# Three directions through one minimum

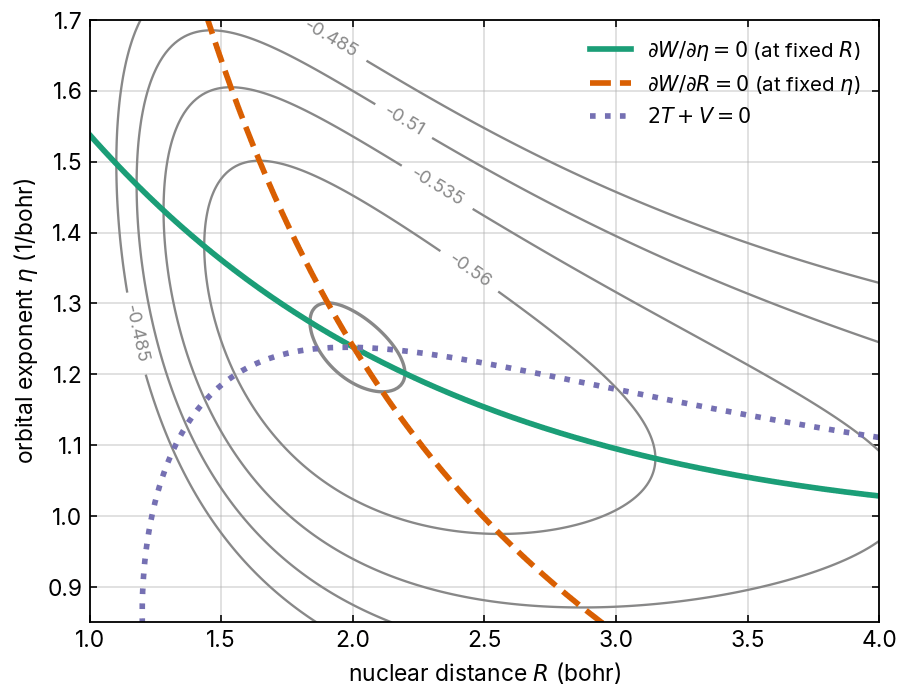

Take the molecular ion $\mathrm{H}_2^+$, with its nuclei clamped at distance $R$. As an approximate wavefunction, add two equal 1s orbitals, $e^{-\eta r}$, one on each nucleus. A larger exponent $\eta$ makes the orbitals more compact. The grey contours show the mean energy $W=T+V$ in hartree, where $T$ is the electron's kinetic energy and $V$ contains all Coulomb terms.

**Move vertically.** This changes the orbitals while the nuclei stay put. On the solid teal curve, the energy is stationary for such a move.

**Move horizontally.** Now the nuclei move and the exponent is fixed. The dashed orange curve marks the stationary points. Where it meets the teal curve, neither move changes the energy to first order: this is the minimum, inside the smallest contour. Read its exponent and compare it with $\eta=1$ for a free hydrogen atom. The orbitals have contracted.

**Move diagonally.** Change $\eta$ and $R$ together, keeping $\eta R$ constant. The whole molecule then shrinks or grows without changing shape, so $T\propto\eta^2$ and $V\propto\eta$. Along this path

$$\eta\,\frac{dW}{d\eta}=2T+V .$$

The dotted curve is therefore where the energy is stationary against a change of overall size.

Test this at $R=3.0$, where the dotted curve has $\eta\approx1.18$ and meets the $-0.56$ contour. Here $\eta R\approx3.54$. The same product gives $\eta\approx1.42$ at $R=2.5$ and $\eta\approx1.01$ at $R=3.5$. Locate both points: each lies outside the $-0.56$ contour, at higher energy.

From the same starting point, go straight down to the teal curve. You enter the contour, and the energy falls. So $2T+V=0$, the **virial condition**, can hold where the energy is not at its minimum. It tests one direction only.

At the minimum every direction is stationary, so the dotted curve must pass through the crossing too. It does so even though the wavefunction is only approximate: the condition checks the molecule's size, not the quality of its orbitals.